# Singlet–triplet splitting of an $sl$ configuration

An atom or ion with one $s$ electron and one electron of orbital angular momentum $l$ outside closed subshells has two terms, a singlet and a triplet. Their energies differ even when the Hamiltonian contains no spin, because the antisymmetry of the wavefunction ties the total spin to the spatial arrangement of the electrons.

The derivation lists the determinants of the configuration, finds the energy of each, extracts the two term energies from a trace, and reduces them to two radial integrals. It then proves that the triplet lies lower and evaluates the splitting for a model of the $2s2p$ configuration.

## 1. Premises and conventions

Atomic units are used. Lengths are in Bohr radii $a_0$, and energies are in hartrees, $E_h=e^2/(4\pi\varepsilon_0a_0)$, with one hartree equal to 27.211 eV. The repulsion of two electrons a distance $r_{12}$ apart is then $1/r_{12}$.

**Premise 1: the Hamiltonian.** There are $N$ nonrelativistic electrons around a fixed point nucleus of charge $Z$, with no external field and no spin-dependent interaction:

$$H=\sum_{i=1}^{N}h(i)+\sum_{i<j}\frac{1}{r_{ij}},\qquad h=-\frac12\nabla^2-\frac{Z}{r}. \tag{1}$$

**Premise 2: common orthonormal orbitals.** A one-electron state, or spin-orbital, is the product of a spin function, $\alpha$ (up) or $\beta$ (down), and a spatial orbital

$$\varphi_{nlm}(\mathbf r)=\frac{P_{nl}(r)}{r}\,Y_{lm}(\Omega),\qquad \int_0^\infty P_{nl}\,P_{n'l}\,dr=\delta_{nn'}. \tag{2}$$

The spherical harmonics $Y_{lm}$ are orthonormal over the directions $\Omega$. The radial functions $P_{nl}$ are real and smooth, vanish at the origin as $r^{l+1}$, and decay exponentially at large $r$. Each subshell $nl$ has one radial function, which serves for every $m$, for both spin directions and for both terms.

**Premise 3: one configuration.** The electrons occupy a set of closed subshells, called the core, plus one orbital of the subshell $ns$ and one of the subshell $n'l$. These two outer subshells are distinct, so $n'\ne n$ if $l=0$. The energies are defined as the eigenvalues of $H$ within the space spanned by the determinants of this configuration.

The total orbital and spin quantum numbers are $L$ and $S$, with projections $M_L$ and $M_S$. A *term* ${}^{2S+1}L$ is a set of $(2L+1)(2S+1)$ states connected by the raising and lowering operators of these two angular momenta. The letters S, P, D, F stand for $L=0,1,2,3$. A singlet has $S=0$ and a triplet has $S=1$.

The two outer orbitals are abbreviated as

$$a(\mathbf r)=\frac{P_s(r)}{\sqrt{4\pi}\,r},\qquad b(\mathbf r)=\frac{P_l(r)}{r}\,Y_{lm}(\Omega), \tag{3}$$

where $P_s=P_{ns}$, $P_l=P_{n'l}$, and $Y_{00}=1/\sqrt{4\pi}$ has been inserted. The orbital $a$ is real. For any four spin-orbitals, the repulsion integral is written

$$\langle uv|wz\rangle=\iint u^*(1)\,v^*(2)\,\frac{1}{r_{12}}\,w(1)\,z(2)\,d1\,d2,$$

where each integration includes a sum over spin.

## 2. The determinants and the two terms

The Pauli principle requires the wavefunction to change sign when two electrons are interchanged. For $N$ orthonormal spin-orbitals $u_1,\dots,u_N$, the Slater determinant

$$\Phi=\frac{1}{\sqrt{N!}}\det\,[u_i(j)]$$

has this property and is normalised. The order of the spin-orbitals fixes its sign. We list the core first, in a fixed order, then the $s$ electron, then the $l$ electron. The symbol $[a\alpha,b\beta]$ shows the last two entries.

The $s$ electron has two available spin-orbitals and the $l$ electron has $2(2l+1)$, so there are $4(2l+1)$ determinants. In a closed subshell the projections of orbital angular momentum and of spin each add to zero. The $s$ electron has no orbital angular momentum, so $M_L=m$. For each $m$ from $-l$ to $l$ there are four determinants:

| Determinant | $M_L$ | $M_S$ |
|---|---|---|
| $\Phi_+=[a\alpha,b\alpha]$ | $m$ | $1$ |
| $\Phi_1=[a\alpha,b\beta]$ | $m$ | $0$ |
| $\Phi_2=[a\beta,b\alpha]$ | $m$ | $0$ |
| $\Phi_-=[a\beta,b\beta]$ | $m$ | $-1$ |

The Hamiltonian (1) is unchanged by a joint rotation of all positions and does not act on spin. It therefore commutes with the total orbital angular momentum and with the total spin. The raising and lowering operators change $m$ or the spin direction within a subshell, so by Premise 2 they keep a state inside the configuration. The eigenstates consequently group into terms, and all states of one term have the same energy.

The terms follow by counting. The determinant $\Phi_+$ with $m=l$ has the largest $M_L$ and the largest $M_S$. Both raising operators annihilate it, so it belongs to a term with $L=l$ and $S=1$. This triplet takes one state for each $M_L$ and each $M_S=1,0,-1$, which makes $3(2l+1)$ states.

What remains is one state with $M_S=0$ for each $M_L$ from $-l$ to $l$. These $2l+1$ states form a term with $L=l$ and $S=0$. The configuration thus consists of one ${}^3L$ and one ${}^1L$, both with $L=l$.

## 3. The energy of a determinant

Start with two electrons in orthonormal spin-orbitals $u$ and $v$:

$$\Phi=\frac{u(1)v(2)-v(1)u(2)}{\sqrt2}.$$

An expectation value in this state contains four products, two of like parts and two of unlike parts, with a common factor $1/2$. For $h(1)+h(2)$, the unlike products contain the overlap of $u$ and $v$, which is zero. Each like product gives $\langle u|h|u\rangle+\langle v|h|v\rangle$.

The operator $1/r_{12}$ is symmetric in the two electrons, so the integration variables may be relabelled. Each like product then gives $\langle uv|uv\rangle$, and each unlike product gives $-\langle uv|vu\rangle$. Adding the parts,

$$\langle\Phi|H|\Phi\rangle=\langle u|h|u\rangle+\langle v|h|v\rangle+\langle uv|uv\rangle-\langle uv|vu\rangle.$$

The same reasoning carries over to $N$ electrons. Each operator in (1) acts on at most two electrons, and orthonormality forces every other electron to occupy the same spin-orbital on both sides. The permutations that survive are the identity and the interchange within the pair. This gives the Slater–Condon rule for a diagonal element:

$$\langle\Phi|H|\Phi\rangle=\sum_i\langle u_i|h|u_i\rangle+\sum_{i<j}\Big(\langle u_iu_j|u_iu_j\rangle-\langle u_iu_j|u_ju_i\rangle\Big). \tag{4}$$

The first integral in the bracket is the *direct* integral. Its spin sums equal 1 for any pair of spins. The second is the *exchange* integral. In it, each electron passes from one spin-orbital to the other, so its spin sums equal 1 for parallel spins and 0 for opposite spins.

For the two outer electrons, the spatial parts of these integrals are

$$J=\iint\frac{a(\mathbf r_1)^2\,|b(\mathbf r_2)|^2}{r_{12}}\,d^3r_1\,d^3r_2, \tag{5}$$

$$K=\iint\frac{a(\mathbf r_1)\,b^*(\mathbf r_1)\;a(\mathbf r_2)\,b(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2. \tag{6}$$

The outer pair contributes $J-K$ to (4) when its spins are parallel and $J$ when they are opposite.

## 4. Two angular integrals

Let $\gamma$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, and let $r_<$ and $r_>$ be the smaller and the larger of the two radii. The multipole expansion of the Coulomb interaction is

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^{\,k}}{r_>^{\,k+1}}\,\mathcal P_k(\cos\gamma), \tag{7}$$

where $\mathcal P_k$ is a Legendre polynomial. The addition theorem of spherical harmonics separates the two directions:

$$\mathcal P_k(\cos\gamma)=\frac{4\pi}{2k+1}\sum_{\mu=-k}^{k}Y_{k\mu}(\Omega_1)\,Y_{k\mu}^*(\Omega_2). \tag{8}$$

Integrate (8) over $\Omega_1$. Every harmonic with $k>0$ is orthogonal to the constant $Y_{00}$, so

$$\int\mathcal P_k(\cos\gamma)\,d\Omega_1=4\pi\,\delta_{k0}. \tag{9}$$

Next multiply (8) by $Y_{lm}^*(\Omega_1)Y_{lm}(\Omega_2)$ and integrate over both directions. Orthonormality selects $k=l$ and $\mu=m$:

$$\iint Y_{lm}^*(\Omega_1)\,\mathcal P_k(\cos\gamma)\,Y_{lm}(\Omega_2)\,d\Omega_1\,d\Omega_2=\frac{4\pi}{2l+1}\,\delta_{kl}. \tag{10}$$

The right side of (10) does not depend on $m$.

## 5. The core adds a common constant

Apart from the repulsion of the outer pair, (4) contains four kinds of contribution. Each has the same value in all the determinants of the configuration.

1. **The core by itself.** Its one-electron energies and internal repulsions involve the same spin-orbitals in every determinant.

2. **The one-electron energies of the outer electrons.** The operator $h$ is spherically symmetric and contains no spin. Its expectation value is a radial integral, independent of $m$ and of the spin direction.

3. **The direct interaction with the core.** For a closed subshell of angular momentum $\lambda$, equation (8) at $\gamma=0$ gives $\sum_\mu|Y_{\lambda\mu}|^2=(2\lambda+1)/4\pi$. The charge density of the subshell is therefore spherical, and so is its potential. The expectation value of that potential is again a radial integral.

4. **The exchange interaction with the core.** Each spatial orbital of the core is occupied once with each spin. An outer electron of either spin thus finds one parallel partner in each. By (8), the sum over these partners in subshell $\lambda$ produces the kernel $(2\lambda+1)\mathcal P_\lambda(\cos\gamma)/(4\pi r_{12})$, multiplied by radial functions. The kernel depends on the directions through $\gamma$, so it can be expanded in Legendre polynomials. Equation (10) then gives a result independent of $m$.

Call the sum of these four contributions $E_0$. The diagonal elements of $H$ are

$$\langle\Phi_\pm|H|\Phi_\pm\rangle=E_0+J-K, \tag{11}$$

$$\langle\Phi_1|H|\Phi_1\rangle=\langle\Phi_2|H|\Phi_2\rangle=E_0+J. \tag{12}$$

## 6. From determinants to term energies

### The diagonal sum rule

Because $H$ conserves $M_L$ and $M_S$, it has no matrix elements between determinants that differ in either one. For each $m$, the four determinants split into blocks of size one, two and one.

The determinant $\Phi_+$ fills a block by itself, so it is an eigenstate within the configuration. It has $M_S=1$ and must belong to the triplet. From (11),

$$E({}^3L)=E_0+J-K. \tag{13}$$

The block with $M_S=0$ contains one triplet state and one singlet state. The trace of a matrix equals the sum of its eigenvalues, so (12) gives

$$E({}^3L)+E({}^1L)=2(E_0+J).$$

This use of the trace is Slater's diagonal sum rule. The triplet has the same energy for $M_S=0$ as for $M_S=1$, so we may subtract (13):

$$E({}^1L)=E_0+J+K. \tag{14}$$

### The eigenstates

The eigenstates require the off-diagonal element as well. The determinants $\Phi_1$ and $\Phi_2$ differ in two spin-orbitals. For orthonormal spin-orbitals, the Slater–Condon rule for this case keeps the repulsion integrals of the pair that differs:

$$\langle\Phi_1|H|\Phi_2\rangle=\langle a\alpha\;b\beta|a\beta\;b\alpha\rangle-\langle a\alpha\;b\beta|b\alpha\;a\beta\rangle=-K.$$

The first integral vanishes because $\alpha$ and $\beta$ are orthogonal. In the second, each electron keeps its spin, and the spatial part is (6). In the basis $\Phi_1,\Phi_2$ the block is

$$\begin{pmatrix}E_0+J&-K\\-K&E_0+J\end{pmatrix}.$$

The eigenvector $(1,1)/\sqrt2$ has the eigenvalue $E_0+J-K$, and $(1,-1)/\sqrt2$ has $E_0+J+K$. These agree with (13) and (14). The spin-lowering operator turns $\Phi_+$ into $\Phi_1+\Phi_2$, which confirms that the sum is the triplet.

Writing out the determinants for the two outer electrons and collecting factors gives

$$\frac{\Phi_1\pm\Phi_2}{\sqrt2}=\frac{a(1)b(2)\mp b(1)a(2)}{\sqrt2}\cdot\frac{\alpha(1)\beta(2)\pm\beta(1)\alpha(2)}{\sqrt2}.$$

The upper signs give the triplet, whose spatial factor is antisymmetric and vanishes at $\mathbf r_1=\mathbf r_2$. The lower signs give the singlet, whose spatial factor is symmetric. The total spin thus selects the spatial symmetry, and the spatial symmetry sets the mean repulsion to $J-K$ or $J+K$.

## 7. Reduction to radial integrals

Define the Slater integrals of the two outer subshells:

$$F^k=\int_0^\infty\!\!\int_0^\infty P_s(r_1)^2\,\frac{r_<^{\,k}}{r_>^{\,k+1}}\,P_l(r_2)^2\,dr_1\,dr_2, \tag{15}$$

$$G^k=\int_0^\infty\!\!\int_0^\infty p(r_1)\,\frac{r_<^{\,k}}{r_>^{\,k+1}}\,p(r_2)\,dr_1\,dr_2,\qquad p=P_sP_l. \tag{16}$$

The superscript $k$ labels the multipole and is not a power. No angular factor is absorbed into these definitions.

**The direct integral.** Insert (3) and (7) into (5). The factors $r^2$ of the volume elements cancel the factors $1/r^2$ of the densities. The density of the $s$ electron has the constant angular factor $1/4\pi$, so (9) selects $k=0$. The remaining integral of $|Y_{lm}|^2$ equals 1. Hence

$$J=\sum_kF^k\,\frac{1}{4\pi}\,4\pi\,\delta_{k0}=F^0.$$

**The exchange integral.** The product of the two orbitals is the *overlap density*

$$\rho(\mathbf r)=a(\mathbf r)\,b(\mathbf r)=\frac{p(r)}{\sqrt{4\pi}\,r^2}\,Y_{lm}(\Omega). \tag{17}$$

Since $a$ has no angular dependence, $\rho$ is a single multipole of order $l$. Insert (17) and (7) into (6) and apply (10):

$$K=\sum_kG^k\,\frac1{4\pi}\,\frac{4\pi}{2l+1}\,\delta_{kl}=\frac{G^l}{2l+1}.$$

Neither $J$ nor $K$ depends on $m$, in agreement with the degeneracy of each term. Equations (13) and (14) become

$$\boxed{\begin{aligned}E({}^1L)&=E_0+F^0(ns,n'l)+\frac{G^l(ns,n'l)}{2l+1},\\E({}^3L)&=E_0+F^0(ns,n'l)-\frac{G^l(ns,n'l)}{2l+1}.\end{aligned}} \tag{18}$$

The singlet–triplet splitting is their difference:

$$\boxed{\Delta=E({}^1L)-E({}^3L)=\frac{2}{2l+1}\,G^l.} \tag{19}$$

| Configuration | Terms | Splitting $\Delta$ |
|---|---|---|
| $ss'$ | ${}^1\mathrm S$, ${}^3\mathrm S$ | $2G^0$ |
| $sp$ | ${}^1\mathrm P$, ${}^3\mathrm P$ | $2G^1/3$ |
| $sd$ | ${}^1\mathrm D$, ${}^3\mathrm D$ | $2G^2/5$ |
| $sf$ | ${}^1\mathrm F$, ${}^3\mathrm F$ | $2G^3/7$ |

## 8. Why the triplet lies lower

### The exchange integral as a field energy

The overlap density can take either sign, so the sign of $K$ cannot be read from the integrand of (6). Treat $\rho$ as a charge distribution and introduce its potential, which obeys Poisson's equation:

$$V(\mathbf r_1)=\int\frac{\rho(\mathbf r_2)}{r_{12}}\,d^3r_2,\qquad\nabla^2V=-4\pi\rho.$$

Equation (6) then reads $K=\int\rho^*V\,d^3r$. Replace $\rho^*$ by $-\nabla^2V^*/4\pi$ and integrate by parts. The density is localised, so $V$ falls at least as fast as $1/r$ and its gradient at least as fast as $1/r^2$. The surface term at infinity vanishes, leaving

$$K=\frac1{4\pi}\int|\nabla V|^2\,d^3r\;\ge\;0. \tag{20}$$

Since $K$ does not depend on $m$, we may choose $m=0$, for which $\rho$ is real. The electrostatic self-energy of a real charge density is $\tfrac12\int\rho V\,d^3r$. The exchange integral is therefore twice the self-energy of the overlap density, and (20) expresses it through the square of that density's electric field.

### A radial form of the same result

The radial kernel can be written as

$$\frac{r_<^{\,l}}{r_>^{\,l+1}}=\frac{(r_1r_2)^l}{r_>^{\,2l+1}}=(2l+1)\,(r_1r_2)^l\int_{r_>}^\infty\frac{dt}{t^{2l+2}}.$$

Insert this into (16) and do the integral over $t$ last. The condition $t>r_>$ means that both $r_1$ and $r_2$ run from 0 to $t$. The two radial integrals then become identical factors:

$$K=\frac{G^l}{2l+1}=\int_0^\infty\frac{Q(t)^2}{t^{2l+2}}\,dt,\qquad Q(t)=\int_0^t r^l\,p(r)\,dr. \tag{21}$$

Here $Q(t)$ is the radial multipole moment of the overlap density inside the radius $t$. For $K$ to vanish, $Q$ would have to vanish at every $t$, and so would its derivative $t^lp(t)$. Thus $K>0$ whenever the two radial functions overlap anywhere.

### An upper bound

The product of two real numbers is at most the mean of their squares. Applied to $P_s(r_1)P_l(r_2)$ and $P_l(r_1)P_s(r_2)$, this gives

$$p(r_1)\,p(r_2)\le\tfrac12\left[P_s(r_1)^2P_l(r_2)^2+P_l(r_1)^2P_s(r_2)^2\right].$$

Multiplying by the positive, symmetric kernel and integrating yields $G^l\le F^l$. The kernel of order $l$ is at most $1/r_>$, so $F^l\le F^0$. For overlapping radial functions, therefore,

$$0<\Delta\le\frac{2F^0}{2l+1}. \tag{22}$$

Under Premises 1 to 3, the triplet lies below the singlet. The common orbitals of Premise 2 give both terms the same $E_0$ and the same $F^0$, so these cancel in (19). The kinetic energy and the nuclear attraction are contained in $E_0$. Within these premises the whole splitting is thus a difference in the repulsion of the two outer electrons.

## 9. Numerical illustration: the ${}^3\mathrm P$ and ${}^1\mathrm P$ terms of $2s2p$

### The model

Take the configuration $1s^2\,2s\,2p$ of the beryllium atom, with $Z$ = 4. The ion $\mathrm B^+$, with $Z$ = 5, also has four electrons, so the same formulas cover it. Here $l=1$, and the 12 determinants form a ${}^3\mathrm P$ term of nine states and a ${}^1\mathrm P$ term of three.

As a model, assume hydrogen-like $2s$ and $2p$ functions with a common effective charge $\zeta=Z-\sigma$. The screening constant has the assumed value $\sigma$ = 2, one unit for each core electron. With $x=\zeta r$, the normalised radial functions are

$$P_s=\frac{\sqrt\zeta}{2\sqrt2}\,x\,(2-x)\,e^{-x/2},\qquad P_l=\frac{\sqrt\zeta}{2\sqrt6}\,x^2e^{-x/2}.$$

The $1s$ function is taken to be normalised and orthogonal to $P_s$, as Premise 2 requires. Its form enters $E_0$ and does not enter $F^0$ or $G^1$. The integrals below use

$$\int_0^\infty x^je^{-cx}\,dx=\frac{j!}{c^{\,j+1}}\qquad(c>0,\ j=0,1,2,\dots).$$

### The exchange integral

The radial overlap function is

$$p=\frac{\zeta}{8\sqrt3}\,x^3(2-x)\,e^{-x},$$

which changes sign at the node of the $2s$ function, $x=2$. The integrand of (16) is symmetric in the two radii, so $G^1$ is twice the contribution of the region $r_2>r_1$. With $x=\zeta r_1$ and $y=\zeta r_2$,

$$G^1=\frac{\zeta}{96}\int_0^\infty x^4(2-x)\,e^{-x}\left[\int_x^\infty y\,(2-y)\,e^{-y}\,dy\right]dx.$$

The inner integrand is the derivative of $y^2e^{-y}$, so the bracket equals $-x^2e^{-x}$. Then

$$G^1=\frac{\zeta}{96}\int_0^\infty(x^7-2x^6)\,e^{-2x}\,dx=\frac{\zeta}{96}\left(\frac{7!}{2^8}-\frac{6!}{2^6}\right)=\frac{45}{512}\,\zeta. \tag{23}$$

This gives $K/\zeta=\frac{15}{512}$, or 0.029297. As a check, numerical integration of the manifestly positive form (21) gives 0.029297 for the same ratio.

Equations (23) and (21) thus reach the same $K/\zeta$ through different integrands, plotted here against $x=\zeta r_1$ and $x=\zeta t$ respectively, so that neither curve depends on $\zeta$. The integrand of (23), divided by 3, is negative inside the node at $x=2$ and positive outside it, whereas that of (21) is a square and is nowhere negative. Taken to infinity, both curves enclose the net area 0.029297, but only the second shows without integration that $K>0$ and that the triplet lies lower.

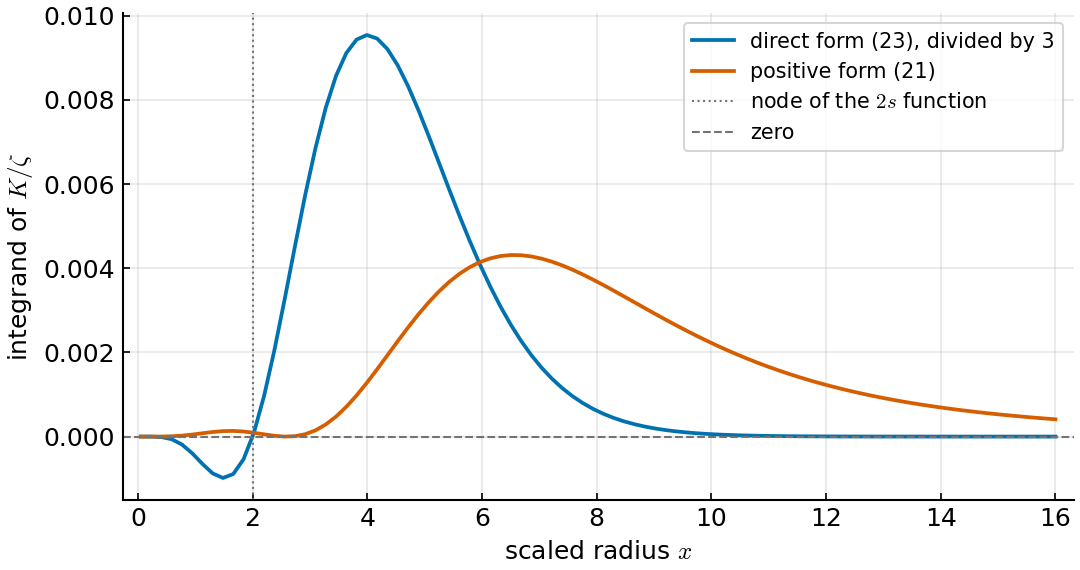

### The direct integral

For $k=0$, the integral over $r_2$ in (15) is the potential of the spherically averaged $2p$ density. Write it as $\zeta\,U(x)$ and separate the charge inside the radius from the charge outside:

$$U(x)=\frac1{24x}\int_0^xy^4e^{-y}\,dy+\frac1{24}\int_x^\infty y^3e^{-y}\,dy.$$

Repeated integration by parts gives

$$U(x)=\frac1x-e^{-x}\left(\frac1x+\frac34+\frac x4+\frac{x^2}{24}\right).$$

Now average this potential over the $2s$ density. The part $1/x$ contributes $1/4$, and the exponential part is a polynomial times $e^{-2x}$, integrated term by term:

$$F^0=\frac\zeta8\int_0^\infty x^2(2-x)^2e^{-x}\,U(x)\,dx=\left(\frac14-\frac{45}{512}\right)\zeta=\frac{83}{512}\,\zeta. \tag{24}$$

### The term energies

Substituting (23) and (24) into (18) and (19), and restoring the unit of energy,

$$E({}^3\mathrm P)-E_0=\frac{17}{128}\,\zeta E_h,\qquad E({}^1\mathrm P)-E_0=\frac{49}{256}\,\zeta E_h,\qquad\Delta=\frac{15}{256}\,\zeta E_h.$$

| Quantity | Be model | $\mathrm B^+$ model |
|---|---|---|
| Effective charge $\zeta$ | 2 | 3 |
| $F^0$ (eV) | 8.82 | 13.23 |
| $G^1$ (eV) | 4.78 | 7.17 |
| $K=G^1/3$ (eV) | 1.59 | 2.39 |
| $E({}^3\mathrm P)-E_0$ (eV) | 7.23 | 10.84 |
| $E({}^1\mathrm P)-E_0$ (eV) | 10.42 | 15.63 |
| $\Delta=2G^1/3$ (eV) | 3.19 | 4.78 |

Both columns satisfy the bounds (22). The splitting is proportional to $\zeta$, because every length in the two orbitals scales as $1/\zeta$ and the Coulomb interaction scales as an inverse length. With the assumed orbitals and screening, $2s2p\;{}^3\mathrm P$ lies below $2s2p\;{}^1\mathrm P$ by 3.19 eV in the beryllium model and by 4.78 eV in the $\mathrm B^+$ model.